# Appendix: Phason Debye–Waller factor of satellite reflections

## A.1 Premises and conventions

Consider a Bravais lattice of $N$ sites $\mathbf R_l$, each carrying one atom of scattering factor $f$. Reciprocal lattice vectors $\mathbf G$ obey $e^{i\mathbf G\cdot\mathbf R_l}=1$, so that the factor $2\pi$ is contained in $\mathbf G$ and in the scattering vector $\mathbf S$. Angle brackets denote thermal averages. Three premises are used throughout.

1. The scattering is kinematic. A configuration with displacements $\mathbf u_l$ scatters with the amplitude $\mathcal A(\mathbf S)=f\sum_l e^{i\mathbf S\cdot(\mathbf R_l+\mathbf u_l)}$, and the intensity is $\langle|\mathcal A|^2\rangle$.
2. The displacements form one linearly polarised sinusoidal wave, $\mathbf u_l=\mathbf U\,\mathrm{Im}(\psi_l e^{ix_l})$ with $x_l=\mathbf q\cdot\mathbf R_l$. Here $\mathbf U$ is a fixed real vector and $\psi_l$ is a dimensionless complex order parameter. The wave vector $\mathbf q$ is incommensurate: $m\mathbf q$ is not a reciprocal lattice vector for any integer $m\neq0$.
3. The probability distribution of $\psi_l$ is the same at every site, and the values at two sites become independent as their separation grows.

The rigid wave has $\psi=1$. A fluctuating order parameter can be written in polar or in Cartesian form,

$$\psi=\rho\,e^{i\theta}=1+a+ib ,\tag{A1}$$

and the displacement is, with the site index dropped,

$$\mathbf u=\mathbf U\,\rho\sin(x+\theta)=\mathbf U\,[(1+a)\sin x+b\cos x].\tag{A2}$$

The component $a$ multiplies the wave itself and changes its amplitude; it is the amplitudon coordinate. The component $b$ multiplies the derivative of the wave with respect to $x$ and, to first order, shifts its phase; it is the phason coordinate. Both are measured relative to $\mathbf U$.

Two statistical models are compared.

- **Fixed amplitude (Overhauser).** The modulus is $\rho=1$, and $\theta$ is Gaussian with zero mean and variance $\sigma^2=\langle\theta^2\rangle$. In this model $\mathbf U$ is the *local* amplitude of the wave.
- **Cartesian fluctuations (Axe).** The components $a$ and $b$ are independent Gaussian variables with zero means and variances $\sigma_a^2=\langle a^2\rangle$ and $\sigma_b^2=\langle b^2\rangle$. Since $\langle\psi\rangle=1$, in this model $\mathbf U$ is the *mean* amplitude of the wave.

The abbreviations

$$z=\mathbf S\cdot\mathbf U,\qquad \Delta=\sigma_b^2-\sigma_a^2,\qquad \Gamma=\sigma_a^2+\sigma_b^2\tag{A3}$$

are used below. Completing the square in the Gaussian integral gives, for a Gaussian variable $X$ of zero mean and any complex $\lambda$,

$$\langle e^{\lambda X}\rangle=\exp\!\left(\tfrac12\lambda^2\langle X^2\rangle\right).\tag{A4}$$

## A.2 The satellite amplitude as a one-site average

The intensity splits into two terms,

$$\langle|\mathcal A|^2\rangle=|\langle\mathcal A\rangle|^2+\langle|\mathcal A-\langle\mathcal A\rangle|^2\rangle .$$

The second term is a double sum over sites of the covariances of the factors $e^{i\mathbf S\cdot\mathbf u_l}$, each multiplied by a phase. These covariances are bounded and, by premise 3, tend to zero at large separation. The second term divided by $N^2$ therefore vanishes as $N\to\infty$. The Bragg intensities, which are of order $N^2$, are contained in $|\langle\mathcal A\rangle|^2$.

By premise 3 the average of $e^{i\mathbf S\cdot\mathbf u_l}$ depends on the site through $x_l$ alone. It is a periodic function of this variable and has a Fourier series,

$$\Phi(x)=\left\langle e^{iz\rho\sin(x+\theta)}\right\rangle=\sum_{m=-\infty}^{\infty}F_m(z)\,e^{imx}.\tag{A5}$$

The exponential has modulus one, so the thermal average may be exchanged with the integral that defines a Fourier coefficient. The Jacobi–Anger expansion $e^{iy\sin\varphi}=\sum_m J_m(y)e^{im\varphi}$, in which $J_m$ is the Bessel function of the first kind, then gives

$$F_m(z)=\left\langle J_m(z\rho)\,e^{im\theta}\right\rangle .\tag{A6}$$

Inserting (A5) into the mean amplitude yields

$$\langle\mathcal A\rangle=f\sum_m F_m(z)\sum_l e^{i(\mathbf S+m\mathbf q)\cdot\mathbf R_l}.$$

The lattice sum equals $N$ at $\mathbf S=\mathbf G-m\mathbf q$, which defines the satellite of order $m$; the main reflections have $m=0$. By premise 2, different pairs $(\mathbf G,m)$ give different positions. Each peak therefore has the intensity $N^2|fF_m|^2$, with $z$ evaluated at its own scattering vector.

The rigid wave has $F_m=J_m(z)$. Where $J_m(z)\ne0$, the Debye–Waller factor of the amplitude is defined as

$$D_m=\frac{F_m(z)}{J_m(z)},\tag{A7}$$

and the intensity is multiplied by $|D_m|^2$. Both models are symmetric under $\theta\to-\theta$, that is $b\to-b$, so $F_m$ is real. Together with $J_{-m}=(-1)^mJ_m$ this gives $D_{-m}=D_m$. It suffices to take $m\ge0$; for a negative order, $m$ is replaced by $|m|$ in the formulas for $D_m$.

## A.3 Phase fluctuations at fixed amplitude

With $\rho=1$ the Bessel function in (A6) does not fluctuate and comes out of the average, leaving $F_m=J_m(z)\langle e^{im\theta}\rangle$. Equation (A4) with $\lambda=im$ gives Overhauser's factor,

$$\boxed{D_m^{\mathrm O}=\exp\!\left(-\tfrac12m^2\langle\theta^2\rangle\right).}\tag{A8}$$

No expansion in $z$ or in $\sigma^2$ was made. The factor is independent of the scattering vector. It leaves the main reflections unchanged and reduces every satellite, including the first.

## A.4 Cartesian fluctuations at small $\mathbf S\cdot\mathbf U$

### Reduction to moments of the order parameter

When $a$ and $b$ are the Gaussian variables, $\rho$ and $\theta$ both fluctuate, and the Bessel function has to stay inside the average. For real $y$ and $m\geq0$, write

$$J_m(y)=\frac{(y/2)^m}{m!}+r_m(y),\qquad |r_m(y)|\le\frac{(|y|/2)^{m+2}}{(m+1)!}.\tag{A9}$$

The bound follows from Poisson's integral, which expresses $m!\,(2/y)^mJ_m(y)$ as the mean of $\cos yt$ over $-1\le t\le1$ with a weight proportional to $(1-t^2)^{m-1/2}$. One has $0\le1-\cos yt\le y^2t^2/2$, and the mean of $t^2$ with this weight is $1/(2m+2)$.

Put $y=z\rho$ and insert (A9) into (A6). In the leading term the modulus and the phase combine into $\rho^me^{im\theta}=\psi^m$. The remainder is bounded by $(|z|/2)^{m+2}\langle\rho^{m+2}\rangle/(m+1)!$, and this moment is finite in both models. Dividing by $J_m(z)$ gives

$$D_m=\langle\psi^m\rangle+O(z^2).\tag{A10}$$

At small $z$ the satellite of order $m$ thus measures the $m$-th moment of the complex order parameter.

### Evaluation of the moments

Let $T_m=\langle(1+a+ib)^m\rangle$. Because $a$ and $b$ are independent, the generating function of these moments factorises. Applying (A4) with $\lambda=t$ to $a$ and with $\lambda=it$ to $b$ gives

$$\sum_{m=0}^\infty T_m\frac{t^m}{m!}=e^{t}\,\langle e^{ta}\rangle\langle e^{itb}\rangle=\exp\!\left(t-\tfrac12\Delta\,t^2\right).\tag{A11}$$

The two variances enter with opposite signs because $b$ carries the factor $i$. Multiplying the series of $e^t$ and $e^{-\Delta t^2/2}$ and collecting the coefficient of $t^m$ yields

$$T_m=\sum_{n=0}^{\lfloor m/2\rfloor}\frac{m!}{n!\,(m-2n)!}\left(-\frac{\Delta}{2}\right)^{n}.\tag{A12}$$

The lowest moments are

$$T_0=T_1=1,\qquad T_2=1-\Delta,\qquad T_3=1-3\Delta,\qquad T_4=1-6\Delta+3\Delta^2 .$$

### Small fluctuations

At fixed $m$, the first terms of (A12) are

$$T_m=1-\tfrac12m(m-1)\Delta+\tfrac18m(m-1)(m-2)(m-3)\Delta^2+O(\Delta^3).$$

Take the logarithm with $\ln(1+y)=y-y^2/2+O(y^3)$. The coefficient of $\Delta^2$ becomes $\tfrac18m(m-1)[(m-2)(m-3)-m(m-1)]$, and the square bracket equals $6-4m$. Hence

$$\ln T_m=-\tfrac12m(m-1)\Delta-\tfrac14m(m-1)(2m-3)\Delta^2+O(\Delta^3).\tag{A13}$$

Keeping the term linear in $\Delta$ and using (A10) gives Axe's factor, written here for either sign of $m$:

$$\boxed{D_m^{\mathrm A}\simeq\exp\!\left[-\tfrac12|m|(|m|-1)\left(\langle b^2\rangle-\langle a^2\rangle\right)\right].}\tag{A14}$$

It holds at fixed order $m$, to zeroth order in $\mathbf S\cdot\mathbf U$ and to first order in $\Delta$. The next term in $\Delta$ is displayed in (A13).

The first-order satellite is unchanged in this limit. Its amplitude is linear in $\psi$, and fluctuations about the mean drop out of a linear average, whatever their size. For $|m|\ge2$ and small $\Delta$, phason fluctuations weaken the satellite and amplitudon fluctuations strengthen it. The two effects cancel when the variances are equal.

## A.5 Cartesian fluctuations at arbitrary $\mathbf S\cdot\mathbf U$

The terms omitted in (A10) follow from the Cartesian form of (A2). At a given $x$, the fluctuating part $a\sin x+b\cos x$ is a sum of independent Gaussian variables. It is therefore Gaussian, with variance

$$\sigma_a^2\sin^2x+\sigma_b^2\cos^2x=\tfrac12\left(\Gamma+\Delta\cos2x\right).$$

Equation (A4) with $\lambda=iz$ turns (A5) into

$$\Phi(x)=e^{iz\sin x}\,e^{-z^2\Gamma/4}\,e^{-w\cos2x},\qquad w=\tfrac14z^2\Delta .\tag{A15}$$

Each atom thus has a Gaussian Debye–Waller factor that depends on its place in the wave. The phason variance sets this factor at the nodes of the mean displacement, and the amplitudon variance sets it at the crests.

Expand the first factor by the Jacobi–Anger formula. Expand the last as $e^{-w\cos2x}=\sum_n(-1)^nI_n(w)e^{2inx}$, where $I_n=I_{-n}$ is the modified Bessel function. The coefficient of $e^{imx}$ in the product is

$$F_m(z)=e^{-z^2\Gamma/4}\sum_{n=-\infty}^{\infty}(-1)^nI_n(w)\,J_{m-2n}(z).\tag{A16}$$

This series holds for any $z$ and any variances within the Cartesian model. Three consequences follow from it.

First, the term with index $n$ is of order $z^{2|n|+|m-2n|}$. The lowest power, $z^m$, comes from $0\le n\le m/2$. For these terms $I_n(w)\simeq(z^2\Delta/8)^n/n!$ and $J_{m-2n}(z)\simeq(z/2)^{m-2n}/(m-2n)!$. Their sum is $(z/2)^mT_m/m!$, which reproduces (A12) by a second route.

Second, for $m=1$ the terms $n=0$ and $n=1$ give $J_1(z)(1+w/2)$, because $J_{-1}=-J_1$, and all other contributions are of relative order $z^4$. Including the prefactor,

$$D_1=1-\tfrac14z^2\Gamma+\tfrac18z^2\Delta+O(z^4)=1-\tfrac18z^2\left(3\sigma_a^2+\sigma_b^2\right)+O(z^4).\tag{A17}$$

The attenuation of the first satellite therefore begins at order $(\mathbf S\cdot\mathbf U)^2$.

Third, for $\Delta=0$ the series reduces to its term $n=0$. All orders then share the factor $D_m=\exp(-z^2\sigma_a^2/2)$.

## A.6 Relation between the two factors

Equations (A8) and (A14) refer to different amplitudes, the local one and the mean one. To compare them, refer the fixed-amplitude model to its own mean. By (A4), $\langle e^{i\theta}\rangle=e^{-\sigma^2/2}$, so its mean amplitude and its rescaled order parameter are

$$\bar{\mathbf U}=\mathbf U\,e^{-\sigma^2/2},\qquad\bar\psi=e^{\sigma^2/2}e^{i\theta}=1+\bar a+i\bar b .$$

The displacements are unchanged, since $\bar{\mathbf U}\bar\psi=\mathbf U\psi$, and now $\langle\bar\psi\rangle=1$. By (A10), the factor relative to a rigid wave of amplitude $\bar{\mathbf U}$ is, at small $z$,

$$\langle\bar\psi^m\rangle=e^{m\sigma^2/2}\,e^{-m^2\sigma^2/2}=\exp\!\left[-\tfrac12m(m-1)\sigma^2\right].\tag{A18}$$

In the decomposition $m^2=m+m(m-1)$ of Overhauser's exponent, the part linear in $m$ is thus the reduction of the mean amplitude, raised to the power $m$. Axe's factor does not contain this part, because its reference amplitude already includes it.

The Cartesian variances of the fixed-amplitude model follow from $\langle\cos2\theta\rangle=e^{-2\sigma^2}$:

$$\langle\bar a^2\rangle=e^{\sigma^2}\langle\cos^2\theta\rangle-1=\cosh\sigma^2-1,\qquad\langle\bar b^2\rangle=e^{\sigma^2}\langle\sin^2\theta\rangle=\sinh\sigma^2 .$$

Their difference is $\bar\Delta=1-e^{-\sigma^2}$, and (A18) becomes

$$\langle\bar\psi^m\rangle=(1-\bar\Delta)^{m(m-1)/2}.\tag{A19}$$

Now give the two models the same mean amplitude and the same difference of variances, $\bar\Delta=\Delta$, with $0\le\Delta<1$. Equations (A19) and (A12) then coincide for $m=0$, 1 and 2. For general $m$, expanding the logarithm of (A19) and subtracting (A13) gives

$$\ln\frac{\langle\bar\psi^m\rangle}{T_m}=\tfrac12m(m-1)(m-2)\,\Delta^2+O(\Delta^3).\tag{A20}$$

At small $z$, the two models referred to the same mean wave agree to first order in $\Delta$. Their different statistics first appear in the third-order satellite, at second order in $\Delta$.

## A.7 Variances in a harmonic model

To obtain $\sigma_a^2$ and $\sigma_b^2$, let $a$ and $b$ be classical fields in a three-dimensional volume $V$, distributed with the Boltzmann weight at temperature $T$ of the energy

$$H=\frac g2\int d^3r\left\{a^2+\sum_{j=1}^3\xi_j^2\left[(\partial_ja)^2+(\partial_jb)^2\right]\right\}.\tag{A21}$$

Here $g$ is an energy density and the $\xi_j$ are correlation lengths along three orthogonal axes. There is no term in $b^2$, so a uniform $b$ costs no energy; this uniform mode is held at zero, which fixes the origin of the phase. Since $H$ is quadratic and has no cross term, $a$ and $b$ are independent and Gaussian, as the Cartesian model requires.

Write $a(\mathbf r)=V^{-1/2}\sum_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, and likewise for $b$. Define $p_j=\xi_jk_j$ and retain the modes with $p=|\mathbf p|<P$, where the cutoff $P$ is a parameter of the model. Equipartition gives

$$\langle|a_{\mathbf k}|^2\rangle=\frac{k_BT}{g(1+p^2)},\qquad\langle|b_{\mathbf k}|^2\rangle=\frac{k_BT}{g\,p^2}.$$

Both spectra are integrable in three dimensions. By the Riemann–Lebesgue lemma the correlations then vanish at large distance, and for Gaussian fields this establishes premise 3.

For $V\to\infty$, the sum $V^{-1}\sum_{\mathbf k}$ becomes $(2\pi^2\xi_1\xi_2\xi_3)^{-1}\int_0^Pp^2\,dp$. With $\varepsilon=k_BT/(2\pi^2g\,\xi_1\xi_2\xi_3)$ the variances are

$$\sigma_b^2=\varepsilon P,\qquad\sigma_a^2=\varepsilon\,(P-\arctan P),\qquad\Delta=\varepsilon\arctan P .\tag{A22}$$

Each variance grows without bound as the cutoff is raised. Their difference, which controls (A14), is positive and stays below $\pi\varepsilon/2$, because the phason and amplitudon spectra approach each other at large $p$.

## A.8 Numerical illustration: a model charge-density-wave conductor

Take a model chain conductor in its incommensurate charge-density-wave phase at $T$ = 100 K. Its parameters are all assumed, and the results belong to the model. The energy density is $g$ = 10 meV/nm³. The correlation length along the chains is $\xi_1$ = 2 nm, and those across them are $\xi_2$ = 1 nm and $\xi_3$ = 0.5 nm. The cutoff is $P$ = 2, and the modulation amplitude is $|\mathbf U|$ = 0.05 Å.

Every order is evaluated at the same component of $\mathbf S$ along $\mathbf U$, namely 6 Å⁻¹, so that $z$ = 0.30. Equation (A22) gives $\varepsilon$ = 0.0437, $\sigma_b^2$ = 0.0873, $\sigma_a^2$ = 0.0390 and $\Delta$ = 0.0483.

The table lists the amplitude factors. In the column for (A8), $\mathbf U$ is the local amplitude and the phase variance is set to $\sigma^2=\sigma_b^2$. In the other columns $\mathbf U$ is the mean amplitude, and the last one uses $\bar\Delta=\Delta$.

| $m$ | Overhauser, (A8) | Axe, (A14) | Moment $T_m$, (A12) | $F_m/J_m$ from (A16) | Fixed amplitude, (A19) |
|---|---|---|---|---|---|
| 1 | 0.957 | 1 | 1 | 0.998 | 1 |
| 2 | 0.840 | 0.953 | 0.952 | 0.950 | 0.952 |
| 3 | 0.675 | 0.865 | 0.855 | 0.853 | 0.862 |
| 4 | 0.497 | 0.748 | 0.717 | 0.716 | 0.743 |

The moments $T_m$ agree with the full series to better than one per cent for all four orders. The exponential form (A14) lies above $T_m$ for $m=2$, 3 and 4. At $m=4$ the excess is 4.4 per cent, and including the $\Delta^2$ term of (A13) moves the value from 0.748 to 0.722, closer to $T_4$.

How far do the factors separate as the fluctuations grow? The figure follows the five entries of the row $m=4$ as functions of temperature, with $g$, the $\xi_j$, $P$ and $z$ = 0.30 held fixed, so that the variances are proportional to $T$. Overhauser's factor, which refers to the local amplitude, lies lowest; the four that refer to the mean amplitude fall together at first, but (A14) and (A19) then lie increasingly above the moment $T_4$, which stays close to the full series throughout.

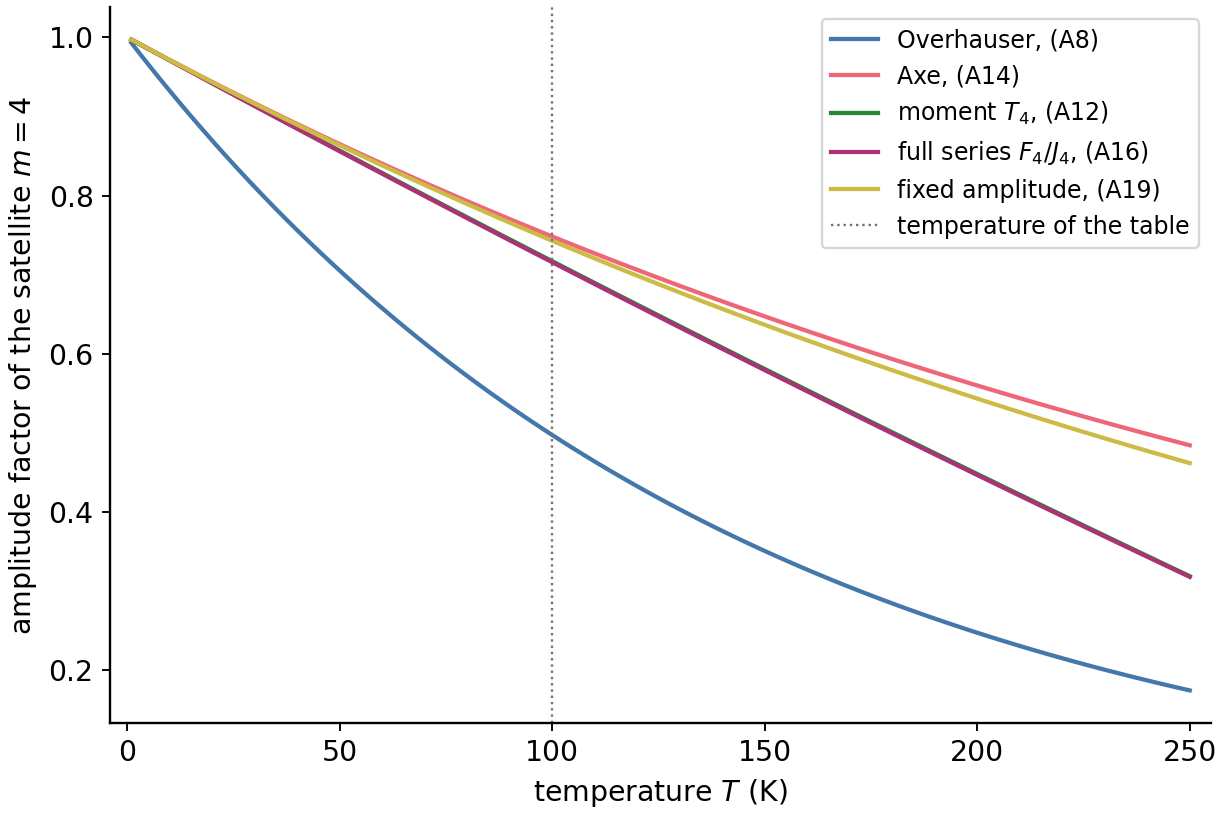

For $\sigma^2=\sigma_b^2$, the ratio of the two boxed factors is

$$\frac{D_m^{\mathrm A}}{D_m^{\mathrm O}}=\exp\!\left(\tfrac12m\sigma_b^2\right)\exp\!\left[\tfrac12m(m-1)\sigma_a^2\right].$$

The first factor comes from the change of reference amplitude and the second from the amplitudons. At $m=2$ they are 1.091 and 1.040, and the intensity of the second-order satellite is multiplied by 0.705 according to (A8) and by 0.908 according to (A14).

The first-order satellite loses 8.4 per cent of its intensity in the fixed-amplitude model, relative to a rigid wave with the local amplitude. In the Cartesian model, relative to a rigid wave with the mean amplitude, it loses nothing in the limit $z\to0$ and 0.46 per cent at the chosen $z$.